**Ifeoma:** Each curve in panel (a) is for one unit charge at the centre of a sphere that salt ions can't enter. The height is the energy the salt saves when that charge is built up in a water-like solvent. At the left, the sphere's radius $a$ stops mattering.

**Mateo:** I don't think it does. With so little salt, all three energies are tiny, so their differences are tiny too. The sizes matter as much as ever.

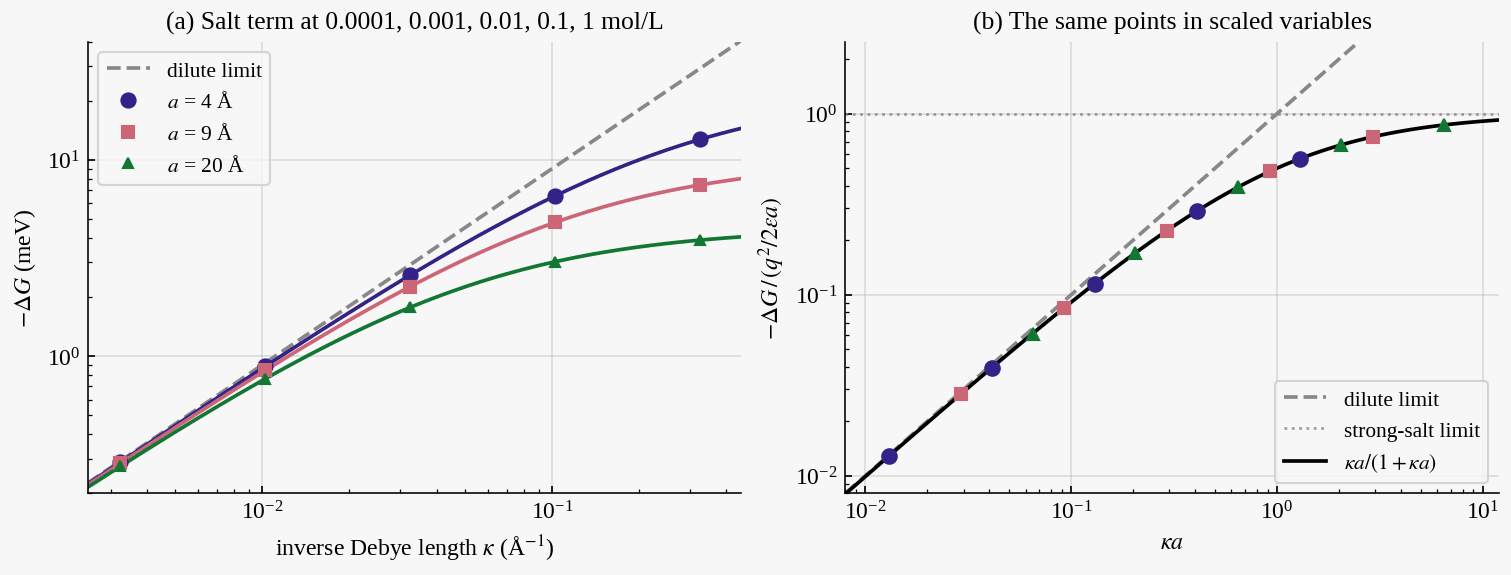

**Ifeoma:** Then compare the spacing of the three markers in the leftmost column with the rightmost. The energy axis is logarithmic, so equal spacing means equal ratios. If everything had simply shrunk together, the spacing would have survived.

**Mateo:** And it closes up. All right, the ratios themselves go to one. But why? Thin salt should make a feeble cloud of ions around the charge.

**Ifeoma:** Thin, but not feeble in total. In this model the cloud always gathers a charge exactly opposite to the central one. Less salt only spreads it further out. At the centre it acts like a shell of radius $a + 1/\kappa$, where $1/\kappa$ is the Debye length, and the energy saved goes as one over that radius.

**Mateo:** So in the left column, $\kappa$ is about 0.0032 Å⁻¹, which makes $1/\kappa$ roughly 310 Å. The shells are at 314 Å for the smallest sphere and 330 Å for the largest. That's a 5% difference.

**Ifeoma:** Now predict the right column.

**Mateo:** $\kappa$ is about 0.32 Å⁻¹, so $1/\kappa$ is 3.1 Å. The shells are at 7.1 and 23.1 Å, a ratio of about 3.3. Let me divide the blue circle's energy by the green triangle's… yes, that works.

**Ifeoma:** It tests our picture of the formula, not real salt water. At 1 mol/L, treating ions as points in an average potential is doubtful. The left end is safer ground: there the cloud is so far away that it hardly notices how big the sphere is.